# Cross-talk after an incomplete purge

**Conventions.** Precursor A is dosed first, then the chamber is purged for a time $t_p$, then co-reactant B is dosed. $p_A$ and $p_B$ are partial pressures. Time $t$ runs from the end of the A dose, and $s=t-t_p$ runs from the start of the B dose. Growth is counted as film thickness. Where A and B are in the chamber together, a parasitic reaction adds thickness at the rate $k\,p_Ap_B$, on top of the self-limiting growth.

## Problem 1. Transients of a well-mixed chamber

A chamber of volume $V$ holds ideal gas at uniform temperature $T$ and uniform composition. The pump removes gas at a constant volumetric speed $S$. Exchange with the walls is left out of the gas balance. Find $p_A$ during and after the purge, and $p_B$ during its dose.

**Solution.** Species $i$ has $N_i=p_iV/(k_BT)$ molecules in the chamber. With inflow $F_i$ in molecules per time,

$$\frac{dN_i}{dt}=F_i-\frac{S\,p_i}{k_BT}.$$

Multiply by $k_BT/V$ and define $T_0=V/S$ and $p_i^{\rm in}=F_ik_BT/S$:

$$\frac{dp_i}{dt}=\frac{p_i^{\rm in}-p_i}{T_0}.$$

$T_0$ is the residence time, and $p_i^{\rm in}$ is the pressure at which inflow and pumping balance.

- A: the inflow is zero for $t\ge0$ and the starting value is $p_{A0}$. Hence $p_A=p_{A0}e^{-t/T_0}$.
- B: the inflow is switched on at $s=0$ with $p_B^{\rm in}=p_{B0}$, and $p_B=0$ before. Hence $p_B=p_{B0}\left(1-e^{-s/T_0}\right)$.

At the start of the B dose the remaining A pressure is

$$p_{A1}=p_{A0}e^{-t_p/T_0}.$$

## Problem 2. Thickness added by one transition

The B dose is long: it lasts until the A tail has vanished. The parasitic reaction is weak: it leaves the transients of Problem 1 unchanged. Find the thickness $\Delta$ added by the transition from A to B, and the moment of fastest parasitic growth.

**Solution.** During the purge $p_B=0$, so nothing is added. From $s=0$ on,

$$\Delta=k\,p_{A1}p_{B0}\int_0^\infty e^{-s/T_0}\left(1-e^{-s/T_0}\right)ds .$$

The first term of the integrand gives $T_0$, the second gives $-T_0/2$. Therefore

$$\boxed{\Delta=k\,p_{A0}\,p_{B0}\,\frac{T_0}{2}\,e^{-t_p/T_0}}$$

If $p_B$ jumped to $p_{B0}$ at $s=0$, the second term would be missing and the integral would be $T_0$. The factor $1/2$ thus comes from the gradual rise of B, which takes place while A is leaving.

For the fastest growth, set $y=e^{-s/T_0}$. The product $y(1-y)$ is largest at $y=1/2$, that is at $s=T_0\ln2$. The rate there is $k\,p_{A1}p_{B0}/4$.

## Problem 3. A B dose of finite length

The B inflow now stops at $s=t_B$. No further A enters. How does $\Delta$ change?

**Solution.** Both pressures obey the balance of Problem 1, so the product rule gives

$$\frac{d(p_Ap_B)}{ds}=-\frac{2p_Ap_B}{T_0}+\frac{p_A\,p_B^{\rm in}}{T_0}.$$

Integrate from $s=0$ to infinity. The left side vanishes, because $p_B=0$ at the start and $p_A\to0$ at the end:

$$\int_0^\infty p_Ap_B\,ds=\frac12\int_0^\infty p_A\,p_B^{\rm in}\,ds .$$

The inflow level is $p_{B0}$ up to $t_B$ and zero afterwards, so

$$\Delta(t_B)=\frac k2\,p_{A1}p_{B0}\int_0^{t_B}e^{-s/T_0}ds=\Delta\left(1-e^{-t_B/T_0}\right).$$

This includes the growth after the dose, when both species decay together. The share gained during the dose is $\Delta(1-e^{-t_B/T_0})^2$, and the share gained afterwards is $\Delta(1-e^{-t_B/T_0})e^{-t_B/T_0}$. For $t_B\gg T_0$ the result of Problem 2 returns.

## Problem 4. What "weak" means

The parasitic deposit forms uniformly on a total area $\Sigma$. It contains $n$ formula units per volume, and each unit takes one molecule of A and one of B from the gas. The B dose is long and $p_{A1}\le p_{B0}$. Bound the error that Problem 2 makes by ignoring this consumption.

**Solution.** The deposit takes up $n\Sigma k\,p_Ap_B$ molecules of each species per time. In the pressure balance this is a loss $\kappa p_Ap_B$ with

$$\kappa=\frac{k\,n\,\Sigma\,k_BT}{V}.$$

For $s\ge0$,

$$\frac{dp_A}{ds}=-\frac{p_A}{T_0}-\kappa p_Ap_B,\qquad \frac{dp_B}{ds}=\frac{p_{B0}-p_B}{T_0}-\kappa p_Ap_B .$$

*Upper bound.* The loss term lowers both pressures, so

$$p_A\le p_{A1}e^{-s/T_0},\qquad p_B\le p_{B0}\left(1-e^{-s/T_0}\right).$$

Let $J=\int_0^\infty p_Ap_B\,ds$, and let $J_0=T_0p_{A1}p_{B0}/2$ be its value without loss. Then $J\le J_0$. Adding the two inequalities bounds $p_A+p_B$ by a weighted mean of $p_{A1}$ and $p_{B0}$, hence $p_A+p_B\le p_{B0}$.

*Lower bound.* Integrating the equation for A gives

$$\int_0^\infty p_A\,ds=T_0\left(p_{A1}-\kappa J\right).$$

The product rule, integrated as in Problem 3, gives

$$\frac{2J}{T_0}=p_{B0}\left(p_{A1}-\kappa J\right)-\kappa\int_0^\infty p_Ap_B\,(p_A+p_B)\,ds\;\ge\;p_{B0}p_{A1}-2\kappa p_{B0}J .$$

Multiply by $T_0/2$ and set $\varepsilon=\kappa p_{B0}T_0$. Then $J\ge J_0-\varepsilon J$, so

$$\frac{J_0}{1+\varepsilon}\le J\le J_0 .$$

The reaction is weak when $\varepsilon\ll1$. The boxed formula is then an upper estimate whose relative excess over the true value is at most $\varepsilon$.

## Problem 5. A full cycle

A cycle has a purge $t_1$ after A and a purge $t_2$ after B. Both doses are long, and the parasitic coefficient is the same in both transitions. Find the growth per cycle $g$, and the best division of a fixed total purge time.

**Solution.** In the second transition B decays from $p_{B0}$ while A rises to $p_{A0}$. Exchanging the labels leaves the boxed formula unchanged. With $g_0$ for the self-limiting growth per cycle and $C=k\,p_{A0}p_{B0}T_0/2$,

$$g=g_0+C\left(e^{-t_1/T_0}+e^{-t_2/T_0}\right).$$

Write $t_1=\tau+u$ and $t_2=\tau-u$ with $\tau$ fixed. Then

$$g-g_0=2C\,e^{-\tau/T_0}\cosh\frac{u}{T_0},$$

which is smallest at $u=0$. Equal purges give the least cross-talk.

## Problem 6. Purge time and chamber size

One transition may add at most a thickness $\delta<C$. Find the shortest purge $t^*$ that the boxed formula allows. Then find how $\Delta$ and $t^*$ respond to a larger volume at fixed $S$, $k$, $p_{A0}$ and $p_{B0}$.

**Solution.** Setting $\Delta=\delta$ gives

$$t^*=T_0\ln\frac{k\,p_{A0}p_{B0}T_0}{2\delta}.$$

At fixed purge time,

$$\frac{d\ln\Delta}{d\ln T_0}=1+\frac{t_p}{T_0}.$$

The 1 comes from the longer overlap, and $t_p/T_0$ from the slower decay of the tail. After a purge of several residence times the second part dominates.

Doubling $V$ doubles $T_0$, and the required purge becomes

$$2T_0\ln\frac{2C}{\delta}=2t^*+2T_0\ln2 .$$

It more than doubles.

## Problem 7. Diethylzinc tail meeting water in a large chamber

A is diethylzinc and B is water. The parasitic deposit of the model forms by

$$\mathrm{Zn(C_2H_5)_2+H_2O\to ZnO+2\,C_2H_6},$$

so each formula unit takes one molecule of each reactant, as Problem 4 requires.

Conditions:

- volume 0.2 m³, pumping speed 0.1 m³/s, temperature 450 K
- coated area $\Sigma$ = 5 m²
- $p_{A0}$ = 10 Pa, $p_{B0}$ = 20 Pa
- purge 4 s, water dose 10 s

Assumed model parameters:

- $k$ = 2 × 10⁻⁴ nm Pa⁻² s⁻¹
- $n$ = 4 × 10²² cm⁻³
- $g_0$ = 0.2 nm

Find (a) the thickness added by the diethylzinc tail, (b) the effect of the finite dose and of consumption, (c) the purge needed for at most 0.001 nm per transition, (d) the same purge in a chamber of 0.05 m³ with equal pumping speed, pressures and $k$, and (e) the growth per cycle with equal purges.

**Solution.**

**(a)** The residence time is $T_0=V/S$ = 2 s. The diethylzinc pressure left when water enters is $p_{A1}$ = 1.35 Pa. Without a purge the transition would add $C$ = 0.0400 nm. With the purge it adds

$\Delta$ = 0.00541 nm,

and the parasitic rate peaks 1.39 s after the water valve opens. Other purge times give:

| $t_p$ (s) | $\Delta$ (nm) | $\Delta/g_0$ (%) |
|---|---|---|
| 2 | 0.0147 | 7.36 |
| 4 | 0.00541 | 2.71 |
| 6 | 0.00199 | 0.996 |
| 8 | 7.33 × 10⁻⁴ | 0.366 |

Each row is smaller than the one above by the factor $e^{-\Delta t/T_0}$, where $\Delta t$ is the step in purge time.

**(b)** The finite water dose multiplies $\Delta$ by $1-e^{-t_B/T_0}$ = 0.9933. For consumption, $\varepsilon=\kappa p_{B0}T_0$ = 0.0497. Since $p_{A1}<p_{B0}$, the bounds of Problem 4 apply: for a long dose the added thickness lies between 0.00516 nm and 0.00541 nm.

**(c)** The required purge is

$t^*=T_0\ln(C/\delta)$ = 7.38 s.

Consumption lowers the added thickness, so this purge also meets the limit when consumption is counted.

**(d)** The smaller chamber has $T_0$ = 0.500 s and needs 1.15 s. The volumes differ by a factor 4.0, the purge times by a factor 6.41. The excess comes from the prefactor $T_0/2$ inside the logarithm.

Chamber volume $V$ is varied in the plot of the required purge $t^*$, with $S$ = 0.1 m³/s, $p_{A0}$ = 10 Pa, $p_{B0}$ = 20 Pa, $k$ = 2 × 10⁻⁴ nm Pa⁻² s⁻¹ and $\delta$ = 0.001 nm held fixed. The straight line scales the purge of the 0.05 m³ chamber in proportion to $V$; the required purge rises above it, and the gap widens as the chamber grows.

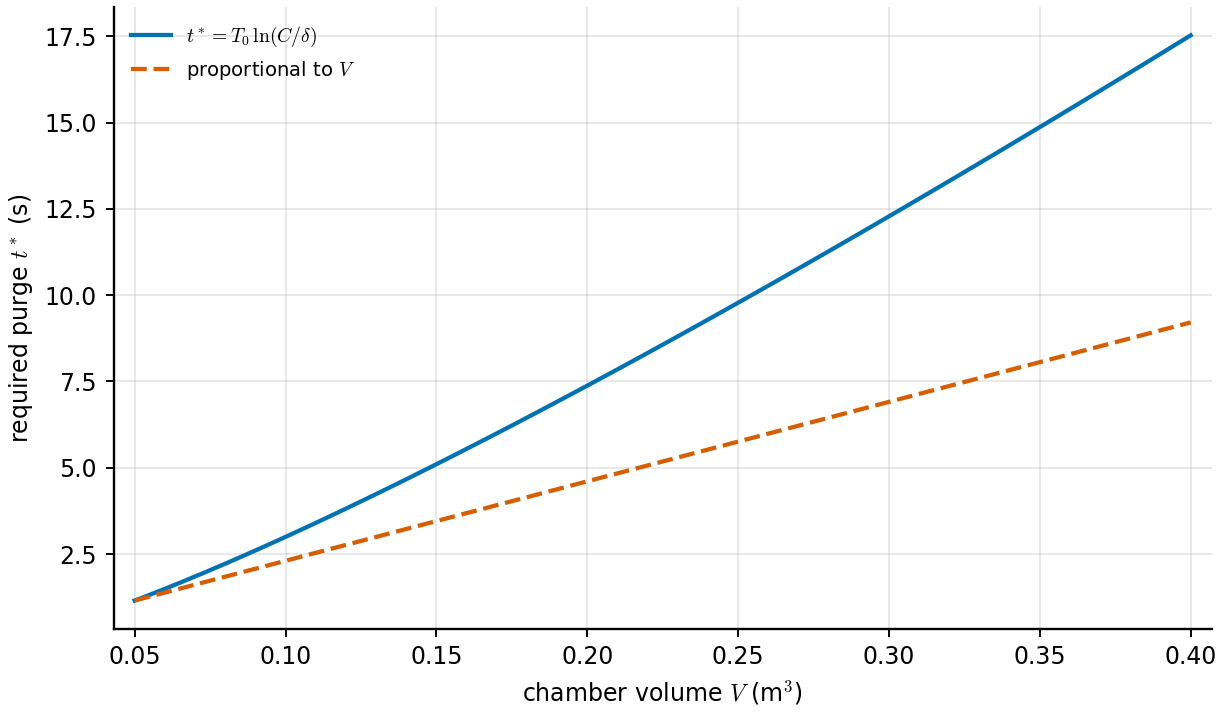

**(e)** With 4 s after each dose, and both doses treated as long,

$g=g_0+2\Delta$ = 0.2108 nm.

Cross-talk raises the model's growth per cycle by 5.41 % of its self-limiting value. The diethylzinc tail meeting water supplies half of this increase, and the water tail meeting diethylzinc supplies the other half.